# Smoothing rate of a corrugated oxidation front

## Statement

A silicon dioxide layer of mean thickness $X$ lies between a planar outer surface and a silicon interface that carries a ripple $a(t)\cos qx$ with $q>0$. Oxidant diffuses through the oxide with diffusivity $D$ and reacts at the interface with rate constant $k$. The mean interface recedes into the silicon at speed $V$. Under the premises below, and to first order in $a$,

$$
\frac{da}{dt}=-\sigma a,\qquad
\sigma=\frac{Vk/D}{1+\dfrac{k}{Dq}\tanh(qX)} .
$$

An equivalent form is

$$
\sigma=\frac{V}{\ell},\qquad \ell=\frac{D}{k}+\frac{\tanh(qX)}{q}.
$$

The length $\ell$ is the sum of a reaction length $D/k$ and a diffusion length $\tanh(qX)/q$. Since $V$, $k$, $D$, $q$ and $X$ are positive, $\sigma$ is positive and the ripple decays.

If the oxide formed has $\beta$ times the volume of the silicon consumed, the amplitude follows the mean thickness through

$$
\frac{d\ln a}{dX}=-\frac{1}{\beta\,\ell(X)} .
$$

## Premises and conventions

1. **Coordinates.** The coordinate $z$ runs from the outer surface, $z=0$, towards the silicon. The interface lies at $z=s(x,t)=X(t)+\eta(x,t)$ with $\eta=a(t)\cos qx$. A positive $\eta$ marks a place where the interface reaches deeper into the silicon and the oxide is thicker.
2. **Quasi-steady diffusion.** One oxidant species of concentration $C$ (molecules per volume) moves by diffusion with constant $D$. Storage of oxidant and its transport by motion of the oxide or of the interface are left out of the balance, so that $\nabla^2C=0$ at each instant.
3. **Outer surface.** The surface $z=0$ stays planar, and the concentration there has the fixed value $C^*$.
4. **Interface reaction.** The reaction is irreversible and of first order. It consumes $kC$ molecules per area and time, where $k$ depends neither on the orientation nor on the curvature of the interface.
5. **Stoichiometry.** Consuming unit volume of silicon takes $N$ oxidant molecules. For steam, with $\mathrm{Si+2H_2O\to SiO_2+2H_2}$, $N$ is twice the number of silicon atoms per volume.
6. **Mechanics.** Stress has no influence on $D$, $k$ or $C^*$, and viscous flow is not calculated. The planar outer surface is a geometric premise.
7. **Order of the calculation.** Terms of first order in $a$ are kept, at fixed $q$, $X$, $D$ and $k$.

## Proof

### Step 1: the planar front

For $a=0$ the concentration $C_0$ depends on $z$ alone, and $C_0''=0$ makes it linear:

$$
C_0(z)=C^*-Gz .
$$

The diffusive flux towards the silicon is $-DC_0'=DG$. It equals the consumption at $z=X$:

$$
DG=k(C^*-GX)\quad\Longrightarrow\quad G=\frac{kC^*}{D+kX}.
$$

The interface concentration is therefore

$$
C_i=C^*-GX=\frac{C^*}{1+kX/D},\qquad G=\frac{kC_i}{D}.
$$

The reaction removes a silicon volume $kC_i/N$ per area and time, which gives the recession speed

$$
V=\frac{kC_i}{N}=\frac{kC^*}{N(1+kX/D)} .
$$

### Step 2: the boundary condition on the rippled front

The unit normal pointing into the silicon is

$$
\mathbf n=\frac{(-\partial_xs,\;1)}{\sqrt{1+(\partial_xs)^2}} .
$$

Balance of diffusive supply and consumption at $z=s$ reads $-D\,\mathbf n\cdot\nabla C=kC$, or

$$
-D\left(\partial_zC-\partial_xs\,\partial_xC\right)=kC\sqrt{1+(\partial_xs)^2}.
$$

Write $C=C_0(z)+C_1(x,z)$, with $C_1$ of first order in $a$. Three simplifications follow:

- The product $\partial_xs\,\partial_xC$ is of second order, because $C_0$ does not depend on $x$ and both factors are of first order.
- The square root differs from 1 by a term of second order.
- Expansion about $z=X$ gives $C(x,s)=C_i-G\eta+C_1(x,X)$ and $\partial_zC(x,s)=-G+\partial_zC_1(x,X)$ to first order. No term in $\eta$ appears in the gradient, since $C_0''=0$.

The terms of order zero cancel by Step 1. Those of first order give

$$
-D\,\partial_zC_1=k\,(C_1-G\eta)\qquad\text{at } z=X .
$$

The term $-G\eta$ arises because a deeper part of the interface sits further down the concentration gradient.

### Step 3: the perturbed concentration

The perturbation satisfies $\nabla^2C_1=0$, vanishes at $z=0$ and has the period of the ripple. The trial form $C_1=f(z)\cos qx$ turns Laplace's equation into $f''=q^2f$. With $f(0)=0$ this yields

$$
C_1=B\sinh(qz)\cos qx .
$$

Insertion into the condition at $z=X$ gives

$$
-DqB\cosh(qX)=k\left[B\sinh(qX)-Ga\right],
$$

and hence

$$
B=\frac{kGa}{Dq\cosh(qX)+k\sinh(qX)} .
$$

This solution is unique. Let $\varphi$ be the difference of two solutions. Then $\nabla^2\varphi=0$, $\varphi=0$ at $z=0$, and $D\,\partial_z\varphi=-k\varphi$ at $z=X$. Multiplication of Laplace's equation by $\varphi$ and integration by parts over one period give

$$
\int|\nabla\varphi|^2\,dx\,dz=\int\varphi\,\partial_z\varphi\,\Big|_{z=X}dx=-\frac kD\int\varphi^2\Big|_{z=X}dx .
$$

The side contributions cancel by periodicity. The left side cannot be negative and the right side cannot be positive, so both vanish. Thus $\varphi$ is constant, and its value at $z=0$ makes it zero.

### Step 4: the concentration along the front

The first-order change of concentration at the moving interface contains both the displacement and the diffusive response:

$$
\delta C=C_1(x,X)-G\eta
=-Ga\cos qx\left[1-\frac{k\sinh(qX)}{Dq\cosh(qX)+k\sinh(qX)}\right].
$$

Combining the terms in the bracket and dividing by $Dq\cosh(qX)$ gives

$$
\delta C=-\frac{G\eta}{1+\dfrac{k}{Dq}\tanh(qX)} .
$$

Where the oxide is thicker, $\eta>0$ and the interface concentration is lower. Diffusion weakens this contrast by the factor in the denominator.

### Step 5: motion of the front

Let $y$ be a coordinate fixed in the silicon and parallel to $z$. The interface lies at $y=Y(t)+\eta(x,t)$. The ripple $\eta$ is the same in both coordinates, because the outer surface is planar and its position depends on time alone.

The normal speed of the interface is the silicon volume consumed per area and time:

$$
\frac{\partial_t(Y+\eta)}{\sqrt{1+(\partial_x\eta)^2}}=\frac{kC}{N}.
$$

The order zero gives $dY/dt=V$. Since the square root contributes no term of first order,

$$
\partial_t\eta=\frac{k}{N}\,\delta C
=-\frac{kG}{N}\,\frac{\eta}{1+\dfrac{k}{Dq}\tanh(qX)} .
$$

Step 1 supplies $G=kC_i/D$ and $V=kC_i/N$, so that

$$
\frac{kG}{N}=\frac kD\,\frac{kC_i}{N}=\frac{Vk}{D}.
$$

With $\eta=a\cos qx$ the factor $\cos qx$ cancels, and the stated rate $\sigma$ follows. Multiplication of its numerator and denominator by $D/k$ gives $\sigma=V/\ell$. $\blacksquare$

### Step 6: amplitude against thickness

Averaged over a period, $\eta$ and $\delta C$ vanish, so the mean front recedes at speed $V$ to first order. Unit area of front converts a silicon volume $V$ per time into an oxide volume $\beta V$. With the mean lateral dimensions of the layer fixed, the mean thickness grows as

$$
\frac{dX}{dt}=\beta V .
$$

Division of $d\ln a/dt=-V/\ell$ by this equation removes $V$ and gives the stated law for $d\ln a/dX$.

The planar outer surface requires a lateral redistribution of oxide. Local conversion supplies oxide at the excess rate $\beta\,\partial_t\eta$, whereas the local thickness changes at the excess rate $\partial_t\eta$. The difference $(\beta-1)\,\partial_t\eta$ has to be moved sideways. Premises 2 and 6 admit this motion without letting it carry oxidant or create a stress effect.

To integrate the law, set $u=qX$ and $p=qD/k$. Then $dX/\ell=du/(p+\tanh u)$, and for $p\neq1$

$$
\int\frac{du}{p+\tanh u}=F(u)=\frac{pu-\ln(p\cosh u+\sinh u)}{p^2-1}.
$$

Differentiation confirms it:

$$
F'(u)=\frac{1}{p^2-1}\left[p-\frac{p\sinh u+\cosh u}{p\cosh u+\sinh u}\right]
=\frac{\cosh u}{p\cosh u+\sinh u}=\frac1{p+\tanh u}.
$$

For $p=1$ the integrand is $e^{-u}\cosh u=(1+e^{-2u})/2$, with the antiderivative $F(u)=u/2-e^{-2u}/4$. Growth from $X_1$ to $X_2$ thus changes the amplitude from $a_1$ to

$$
a_2=a_1\exp\left\{-\frac{F(qX_2)-F(qX_1)}{\beta}\right\}.
$$

## Consequences

**Long ripples.** As $q\to0$ at fixed $X$, $\tanh(qX)/q\to X$ and

$$
\sigma\to\frac{V}{D/k+X}=-\frac{\partial V}{\partial X}.
$$

The derivative is taken of the planar speed in Step 1 at fixed $C^*$, $k$, $D$ and $N$. Each part of a long ripple therefore recedes at the planar speed belonging to its own oxide thickness.

**Short ripples.** As $q\to\infty$, $\tanh(qX)/q\to0$ and $\sigma\to Vk/D$. The rate approaches a finite value set by the reaction length.

**Dependence on wavenumber.** With $u=qX$,

$$
\frac{d}{du}\frac{\tanh u}{u}=\frac{2u-\sinh2u}{2u^2\cosh^2u}<0\qquad(u>0),
$$

because $\sinh2u>2u$. Hence $\ell$ falls and $\sigma$ rises as $q$ increases at fixed $X$ and $V$. The two limits enclose the rate:

$$
\frac{V}{D/k+X}<\sigma<\frac{Vk}{D}.
$$

**Transport control.** If $D/k\to0$ at fixed $V$, $q$ and $X$, then $\sigma\to Vq\coth(qX)$. In this limit the integrated law becomes

$$
\frac{a_2}{a_1}=\left[\frac{\sinh(qX_1)}{\sinh(qX_2)}\right]^{1/\beta}.
$$

## Numerical illustration

A model steam oxide has a thickness of 500 nm and an interface ripple of wavelength 1000 nm. The amplitude is $a_1=$ 10 nm. The assumed model parameters are a reaction length $D/k=$ 100 nm, a recession speed $V=$ 0.03 nm/s at this thickness, and a volume ratio $\beta=$ 2.2. The results below belong to this model.

The wavenumber is $q=2\pi/\text{wavelength}=$ 0.00628 nm⁻¹. The ratios $qa_1=$ 0.0628 and $a_1/X=$ 0.0200 are both below 1/10.

| Quantity | Value |
|---|---|
| $qX$ | 3.14 |
| $\tanh(qX)$ | 0.9963 |
| $k/(Dq)$ | 1.59 |
| Diffusion length $\tanh(qX)/q$ | 159 nm |
| Smoothing length $\ell$ | 259 nm |
| Smoothing rate $\sigma$ | 1.16 × 10⁻⁴ s⁻¹ |
| Reciprocal rate $1/\sigma$ | 8620 s |

The diffusion length exceeds the reaction length, so diffusion supplies the larger part of $\ell$. The rate lies between the long-ripple limit of 5.00 × 10⁻⁵ s⁻¹ and the short-ripple limit of 3.00 × 10⁻⁴ s⁻¹.

The smoothing rate falls from near the short-ripple limit to near the long-ripple limit as the wavelength grows. The plot shows $\sigma$ against wavelength at fixed $X=$ 500 nm, $D/k=$ 100 nm and $V=$ 0.03 nm/s, with both limits as horizontal lines. The vertical line marks the model ripple, which lies in the transition between them.

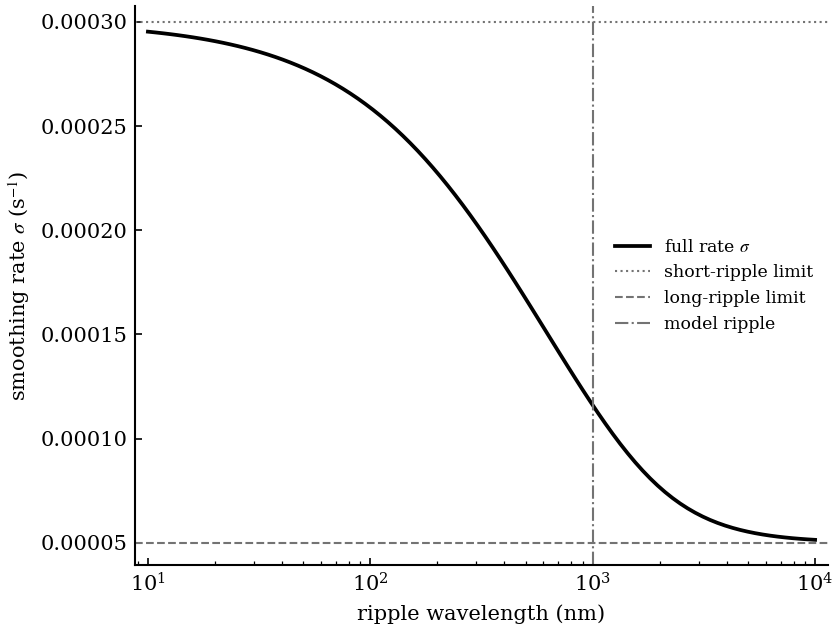

During further growth to a mean thickness of 600 nm, both $V$ and $\ell$ change. The integrated law takes this into account and gives $a_2/a_1=$ 0.839. The ripple amplitude falls from 10 nm to 8.39 nm.